Appendix: How the largest lateral-overflow capacitor responds to changed conditions

Premises and conventions

A pixel with a lateral-overflow capacitor reads small signals on its floating diffusion. Larger signals are read on a joined node, formed by the floating diffusion and the overflow capacitor. N is the mean number of photoelectrons at which the readout hands over from the first signal to the second. C is the total capacitance of the joined node, floating diffusion included, so a separately built capacitor may take the bound on C less the floating diffusion's share. The signal-to-noise ratio is the mean signal divided by its standard deviation, both in electrons.

The derivation rests on these premises:

– All charge of the exposure is combined on the joined node, and none is drained between reset and reading.
– The photoelectron number follows a Poisson distribution, so its variance is N.
– The joined node is a linear capacitor. Its reset ends in thermal equilibrium at temperature T, and the opening switch freezes the charge.
– The signal is read against a fixed reference, so the noise of this one reset stays in it.
– Reset noise and shot noise are independent. Dark-current noise and other read noise are set to zero.

The bound

A charge deviation δQ costs the energy δQ²/(2C). The Boltzmann weight exp[−δQ²/(2CkT)] gives the variance kTC, which is kTC/q² in squared electrons, with q the elementary charge and k the Boltzmann constant. The requirement of a ratio of at least s at the handover is therefore

N / √(N + kTC/q²) ≥ s.

Both sides are positive, so squaring keeps the direction of the inequality:

kTC/q² ≤ N²/s² − N.

The largest permitted capacitance is

C_max = (q²/kT) (N²/s² − N).   (1)

A positive C_max requires N > s². Beyond the handover, at fixed C, the ratio n/√(n + kTC/q²) rises with the charge n, because its derivative (n + 2kTC/q²) / [2(n + kTC/q²)^(3/2)] is positive. A capacitor that meets the requirement at N thus meets it at every larger charge within the node's linear range.

The factor N²/s² − N in (1) is a noise budget: the total variance allowed, N²/s², less the shot-noise variance N. Shot noise takes the share r = s²/N of the allowed total.

Reference case

The pixel has a pitch of 3 µm, N = 8000 electrons, s = 30 and T = 300 K. The allowed total noise is N/s = 267 electrons, of which shot noise supplies 89.4 electrons. Variances subtract, so 251 electrons remain for reset noise. Equation (1) gives C_max = 391 fF, and r = 0.113.

Question

Each of the following changes is made alone, starting from the reference case. Does C_max rise, fall or stay, and by how much?

(a) The temperature rises to 360 K.
(b) The required ratio rises to s = 40.
(c) The handover charge falls to 4000 electrons.
(d) The pitch shrinks to 2 µm at unchanged N.
(e) After the signal is read, the joined node is reset again, and the new reset level is subtracted from the signal.
(f) The readout adds a voltage noise with an assumed standard deviation v = 0.1 mV, referred to the joined node and independent of the other noise.

(a) Higher temperature

Reasoning. The budget in electrons contains N and s but not T, so it stays. Each unit of capacitance now brings more reset variance, in proportion to T. The capacitance must fall as 1/T, here to 5/6 of its value.

Calculation. C_max = 326 fF, a fall of 16.7 %.

(b) Stricter signal-to-noise ratio

Reasoning. The allowed total variance falls as 1/s², here to 9/16. Shot noise does not shrink with it, so the whole loss comes out of the reset-noise part. C_max must fall below 9/16 of its reference value.

Calculation. With a = (s_old/s_new)², equation (1) gives

C_new/C_old = (a − r)/(1 − r).

This lies below a by r(1 − a)/(1 − r), which is positive for a < 1 and r < 1. The numbers are C_max = 198 fF and a ratio of 0.507, a fall of 49.3 %.

(c) Earlier handover

Reasoning. Halving N cuts the allowed total variance to one quarter, but the shot-noise variance only to one half. What remains for reset noise is therefore less than one quarter of the former budget. The earlier handover calls for a much smaller capacitor.

Calculation. With b = N_new/N_old and r taken from the reference case,

C_new/C_old = b(b − r)/(1 − r).

For b = 1/2 the ratio is 0.218, and C_max = 85.4 fF. The fall is 78.2 %.

The bound climbs ever more steeply as the handover charge grows, and the stricter ratio keeps it lower throughout. The curves show C_max from (1) against N for s = 30 and s = 40, with T held at 300 K. Vertical lines mark the reference handover at 8000 electrons and the earlier one at 4000 electrons.

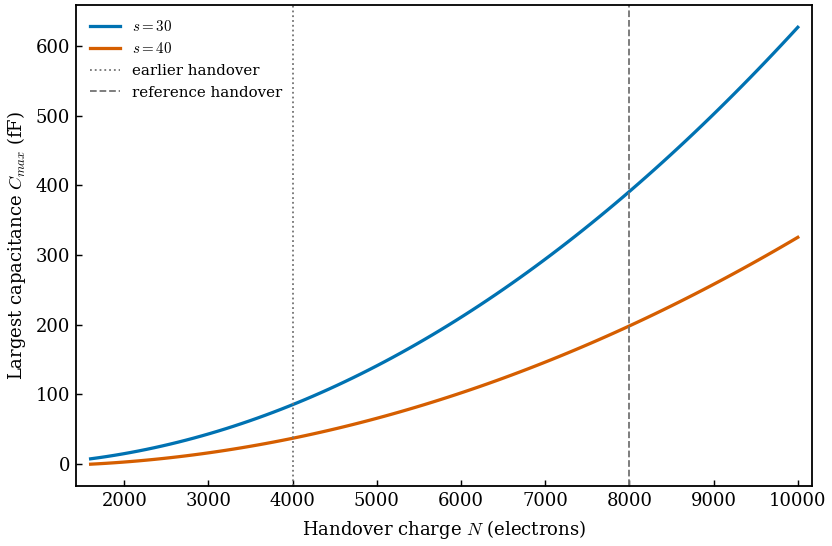

(d) Smaller pitch

Reasoning. The pitch does not appear in (1). With N, s and T held, the noise budget and C_max stay as they were. The same capacitance must however fit into a smaller pixel, so the capacitance per pixel area at the bound rises as the inverse square of the pitch, here by the factor 9/4.

Calculation. C_max remains 391 fF. Divided by the full pixel area, it rises from 43.5 to 97.8 fF/µm².

(e) Subtraction of a later reset level

Reasoning. The later reset freezes a new thermal deviation, independent of the one contained in the signal. Subtraction removes a fixed offset, but the two random deviations do not cancel. Their variances add to 2kTC, so the same budget admits half the capacitance.

Calculation. Replacing kTC by 2kTC in the requirement gives

C_max = (q²/2kT) (N²/s² − N) = 196 fF,

a fall of 50 %.

(f) Added voltage noise

Reasoning. A voltage noise v corresponds to a charge noise Cv, so its variance grows as C², while the reset variance grows as C. Let C₀ be the reference bound. There, the reset noise alone has the voltage √(kT/C₀) = 0.103 mV, slightly more than v. At C₀ the reset noise already fills the budget, so the added noise exceeds it and C must fall. At C₀/2 the reset noise uses one half of the budget and the voltage noise less than one quarter, so some budget is left. The new bound lies between C₀/2 and C₀.

Calculation. With x = C/C₀ and u = v²C₀/(kT), the requirement becomes

x + ux² ≤ 1,

and its largest solution is

x = 2/[1 + √(1 + 4u)].

Here u = 0.944 and x = 0.628. The model's bound is C_max = 246 fF, a fall of 37.2 %.

Comparison

Ordered from the largest fall to none, the changes are (c), (e), (b), (f), (a) and (d). Changes (b) and (c) act on the budget itself, and the fixed or slowly falling shot-noise part makes their effect stronger than the square law of N²/s². Changes (a), (e) and (f) leave the budget alone and raise the noise that a given capacitance brings.